# Specific resistance of a low-angle tilt boundary

A low-angle tilt boundary is a wall of parallel edge dislocations. Its electrical resistance follows from two quantities: the number of dislocations per unit length of the wall, which the misorientation fixes, and the power that each dislocation dissipates when a current passes, which the dislocation resistivity of the metal fixes. The derivation obtains both and combines them into the resistance–area product of the boundary.

## Geometry, definitions and premises

The boundary lies in the plane $x=0$. The tilt axis is the $z$ axis, and the current flows on average along $x$, normal to the boundary. The crystal at $x>0$ is rotated about $z$ by $+\theta/2$ from a common reference lattice, and the crystal at $x<0$ by $-\theta/2$. The misorientation is therefore $\theta$, measured in radians in all formulas, with $0<\theta<\pi$.

The **resistance–area product**, or specific resistance, of the boundary is

$$
r_A=\frac{\Delta V}{J},
$$

where $J$ is the mean current density and $\Delta V$ is the voltage that the boundary adds to that of the same length of metal without it. Its SI unit is $\Omega\,\mathrm{m^2}$. A boundary of area $A$ adds the resistance $r_A/A$.

The premises are as follows.

1. **Structure.** The boundary consists of straight edge dislocations parallel to $z$, with uniform spacing $D$ along $y$. Each has a Burgers vector of magnitude $b$ along the boundary normal. Far from the boundary both crystals are free of strain.
2. **Dislocation resistivity.** A body that contains $N$ such dislocations per unit area perpendicular to their lines, and carries a current along their Burgers vector, has the resistivity $\rho_0+KN$. The coefficient $K$ has the unit $\Omega\,\mathrm{m^3}$. It is taken as unchanged by the lattice rotations $\pm\theta/2$.
3. **Additivity.** At a given mean current density, each dislocation in the wall adds the same power per unit length as a dislocation in the body of premise 2.
4. **No further source.** The added dissipation of the boundary comes entirely from its dislocations, and $\rho_0$ is the same scalar in both crystals.
5. **Transport.** The current is steady, the response is ohmic and the temperature is uniform.

Premise 2 specifies the directions of the lines, the Burgers vectors and the current. The coefficient $K$ thus belongs to the same relative orientation as in the wall, and no average over line directions enters.

## Dislocation spacing from the misorientation

The number of dislocations follows from a Burgers circuit. In the real bicrystal, take a closed rectangular circuit with these four parts:

- a segment of length $p=nD$ in the $+y$ direction at $x=+d$;
- a crossing from $x=+d$ to $x=-d$ at the upper end;
- a segment of length $p$ in the $-y$ direction at $x=-d$;
- a crossing from $x=-d$ to $x=+d$ at the lower end.

The crossings pass between dislocation cores, and the circuit encloses $n$ dislocations. Each step of the circuit is now mapped back to the reference lattice. The sum of the mapped steps is the total Burgers vector $\mathbf B$ of the enclosed lines. Reversing the sense of the circuit reverses the sign of $\mathbf B$ and leaves its magnitude unchanged.

The two crossings lie $n$ periods apart, so they pass through identical lattice distortions. They are traversed in opposite directions, and their mapped steps cancel. This cancellation holds for every $d$, so $d$ can be made as large as desired. The two long segments then lie in strain-free crystals, where the mapping to the reference lattice is the inverse rotation.

Let $\mathsf R(\alpha)$ denote the rotation by $\alpha$ about $z$:

$$
\mathsf R(\alpha)=
\begin{pmatrix}
\cos\alpha & -\sin\alpha\\
\sin\alpha & \cos\alpha
\end{pmatrix}.
$$

With $\mathbf p=p\,\hat{\mathbf y}$, the upward segment maps to $\mathsf R(\theta/2)^{-1}\mathbf p$ and the downward segment to $-\mathsf R(-\theta/2)^{-1}\mathbf p$. Since $\mathsf R(\alpha)^{-1}=\mathsf R(-\alpha)$,

$$
\mathbf B=\left[\mathsf R(-\theta/2)-\mathsf R(\theta/2)\right]\mathbf p .
$$

The two terms are

$$
\mathsf R(-\theta/2)\,\mathbf p
=p\begin{pmatrix}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix},
\qquad
\mathsf R(\theta/2)\,\mathbf p
=p\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
$$

The $y$ components cancel in the difference, and

$$
\mathbf B=2p\sin(\theta/2)\,\hat{\mathbf x}.
$$

The total Burgers vector points along the boundary normal, in agreement with premise 1. The $n$ enclosed dislocations contribute $nb$ to its magnitude, so

$$
nb=2p\sin(\theta/2).
$$

Division by $pb$ gives the number of lines per unit length of the wall:

$$
\frac{1}{D}=\frac{n}{p}=\frac{2\sin(\theta/2)}{b}.
$$

Because every line runs parallel to $z$, $1/D$ is also the length of dislocation line per unit boundary area.

## Power dissipated by one dislocation

The coefficient $K$ describes a volume filled with dislocations. To apply it to a wall, it is converted into a property of a single line.

Consider the body of premise 2, with length $X$ along the current and cross-section $Y\ell$, where $\ell$ is its length along $z$. The resistance that the dislocations add is

$$
\Delta R=\frac{KNX}{Y\ell}.
$$

The total current is $I=JY\ell$. At this fixed current the added power is

$$
\Delta P=I^2\Delta R=J^2Y^2\ell^2\,\frac{KNX}{Y\ell}=KNJ^2\,XY\ell .
$$

The area perpendicular to the lines is $XY$. The body therefore contains $NXY$ dislocations, each of length $\ell$, and their total length is $NXY\ell$. The added power per unit length of dislocation is

$$
q=\frac{\Delta P}{NXY\ell}=KJ^2 .
$$

The density $N$ has cancelled. This is the meaning of a resistivity linear in $N$: at fixed current density, each line carries the same share of the added dissipation, whatever the number of lines.

## Resistance–area product of the wall

Now consider a piece of the boundary with length $p$ along $y$ and length $\ell$ along $z$. It contains $n$ dislocations of length $\ell$. By premise 3 each dissipates $q\ell$, and by premise 4 there is no other contribution. The added power is

$$
\Delta P_{\rm wall}=n\ell KJ^2 .
$$

The same power can be expressed through the terminals. The current through this piece is $Jp\ell$, and the added voltage is $\Delta V=r_AJ$. Energy conservation in the steady state requires

$$
\Delta P_{\rm wall}=(Jp\ell)(r_AJ)=r_AJ^2p\ell .
$$

Equating the two expressions and dividing by $J^2p\ell$ gives

$$
r_A=K\,\frac{n}{p}=\frac{K}{D}.
$$

Insertion of the line density yields the specific resistance:

$$
\boxed{\,r_A=\frac{2K\sin(\theta/2)}{b}\,}
$$

The units agree: $K$ in $\Omega\,\mathrm{m^3}$ divided by a length gives $\Omega\,\mathrm{m^2}$.

### Check with a stack of boundaries

A second route starts from the resistivity of a line that contains many identical boundaries, separated by a distance $H$ along the current. One dislocation then occupies the area $DH$ in the $xy$ plane, so the mean dislocation density is

$$
N=\frac{1}{DH}.
$$

If the additive law applies to this arrangement, the added resistivity is

$$
\Delta\rho=KN=\frac{K}{DH}.
$$

One period of the stack has length $H$. Its added resistance multiplied by its area is $\Delta\rho\,H=K/D$. The separation $H$ cancels, and the result equals the specific resistance found from the dissipated power. Conversely, boundaries of specific resistance $r_A$ at the separation $H$ raise the resistivity of the line by

$$
\Delta\rho=\frac{r_A}{H}.
$$

It is also useful to express a boundary as an added length of undisturbed metal. The length $L_{\rm eq}$ that has the same resistance–area product satisfies $\rho_0L_{\rm eq}=r_A$, hence

$$
L_{\rm eq}=\frac{r_A}{\rho_0},
\qquad
\frac{\Delta\rho}{\rho_0}=\frac{L_{\rm eq}}{H}.
$$

## Linear form and its error

For small $\theta$, $2\sin(\theta/2)$ approaches $\theta$, and the specific resistance becomes

$$
r_A\simeq\frac{K\theta}{b}.
$$

The difference between the two forms can be bounded. Integration of the derivative of $t-2\sin(t/2)$ from $0$ to $\theta$ gives

$$
\theta-2\sin(\theta/2)=\int_0^\theta\left[1-\cos(t/2)\right]dt .
$$

The integrand equals $2\sin^2(t/4)$. It is nonnegative, and because $|\sin s|\le |s|$ it does not exceed $t^2/8$. Therefore

$$
0\le \theta-2\sin(\theta/2)\le\int_0^\theta\frac{t^2}{8}\,dt=\frac{\theta^3}{24}.
$$

Division by $\theta$ shows that the linear form overestimates the sine form by a fraction of at most $\theta^2/24$, measured relative to the linear form.

## Dividing one tilt among several boundaries

The sine form has a further consequence. Let a total tilt $\theta$ be divided equally among $m$ boundaries, each of misorientation $\theta/m$. Let every boundary be crossed along its own normal, and let all premises hold for each of them. The sum of their specific resistances is

$$
S_m=\frac{2mK}{b}\sin\frac{\theta}{2m}.
$$

To find how this sum depends on $m$, treat $m\ge1$ as a continuous variable and set $u=\theta/(2m)$. Since $du/dm=-u/m$,

$$
\frac{dS_m}{dm}=\frac{2K}{b}\left(\sin u-u\cos u\right).
$$

The bracket vanishes at $u=0$, and its derivative with respect to $u$ is $u\sin u$. Thus

$$
\sin u-u\cos u=\int_0^u t\sin t\,dt>0
\qquad (0<u<\pi/2).
$$

For $K>0$ the sum grows with the number of boundaries. Its limit follows from $\sin u/u\to1$:

$$
\lim_{m\to\infty}S_m=\frac{K\theta}{b}.
$$

The linear form is therefore the total specific resistance of a tilt spread over infinitely many boundaries. The sine form is the value for $m=1$. All sums $S_m$ lie between these two values, whose relative difference is at most $\theta^2/24$. To within this fraction, the added resistance–area product depends on the total tilt and not on the number of boundaries that share it.

## Separate cores and additive scattering

Two distinct conditions enter the result. The first is geometrical. If each dislocation is assigned a core of radius $r_c$, neighbouring cores do not overlap when

$$
D>2r_c .
$$

With $D=b/[2\sin(\theta/2)]$ this becomes

$$
\sin(\theta/2)<\frac{b}{4r_c}.
$$

For $b<4r_c$ the limiting misorientation is

$$
\theta_c=2\arcsin\frac{b}{4r_c}.
$$

Since $r_A=K/D$, the condition $D>2r_c$ also bounds the specific resistance:

$$
r_A<\frac{K}{2r_c}.
$$

This bound does not contain the Burgers vector.

The second condition is premise 3. The geometrical condition says that the cores can be counted separately. It does not state how much power each line dissipates in the wall. To display the difference, let $g(\theta)$ be the power per unit length of a dislocation in the wall divided by $KJ^2$. The power balance then reads $r_AJ^2p\ell=n\ell\,gKJ^2$, and

$$
r_A=g(\theta)\,\frac{2K\sin(\theta/2)}{b}.
$$

Premise 3 is the statement $g=1$. Separate cores leave $g$ undetermined, so additivity remains a premise of its own.

## Numerical illustration: a subgrain boundary with a small tilt

Consider a model metal line crossed by subgrain boundaries with a tilt of 3°. The model uses four assumed parameters:

- dislocation coefficient $K=$ 5 × 10⁻²⁵ Ω m³;
- Burgers vector magnitude $b=$ 0.27 nm;
- core radius $r_c=$ 0.5 nm;
- resistivity without dislocations $\rho_0=$ 5 × 10⁻⁸ Ω m.

The line is 20 nm wide and 40 nm high, and its boundaries are 100 nm apart. All results below belong to this model.

**Spacing.** The misorientation is $\theta=$ 0.05236 rad. The dislocation spacing is

$D=b/[2\sin(\theta/2)]=$ 5.16 nm.

This exceeds the core diameter $2r_c=$ 1 nm, so the cores are separate. The limiting misorientation for the assumed core radius is $\theta_c=$ 15.5°.

**Specific resistance.** The boundary has

$r_A=K/D=$ 9.70 × 10⁻¹⁷ Ω m².

The linear form $K\theta/b$ exceeds this value by a fraction 1.1 × 10⁻⁴ of the linear value, which lies below the bound $\theta^2/24$.

The specific resistance $r_A$ is plotted against the misorientation $\theta$, with $K=$ 5 × 10⁻²⁵ Ω m³, $b=$ 0.27 nm and $r_c=$ 0.5 nm held fixed. It rises almost in proportion to $\theta$ and reaches the bound $K/(2r_c)$ at $\theta_c=$ 15.5°. Beyond this tilt the assumed cores overlap, and the curve only continues the formula.

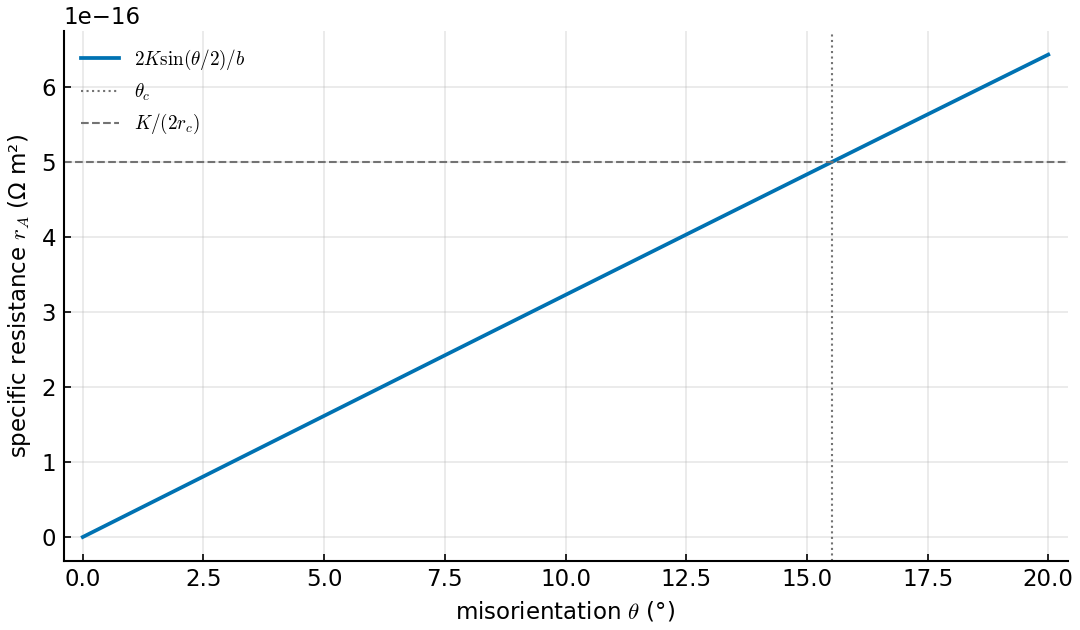

**Resistance of one boundary.** Division by the cross-sectional area of the line gives an added resistance of 0.121 Ω per boundary. The equivalent length of undisturbed metal is $L_{\rm eq}=$ 1.94 nm.

**Resistivity of the line.** The stack has the mean dislocation density $N=1/(DH)=$ 1.94 × 10¹⁵ m⁻². The added resistivity is

$\Delta\rho=r_A/H=$ 9.70 × 10⁻¹⁰ Ω m,

which equals $KN$. Relative to the assumed $\rho_0$, the boundaries raise the resistivity of the model line by 1.94 %.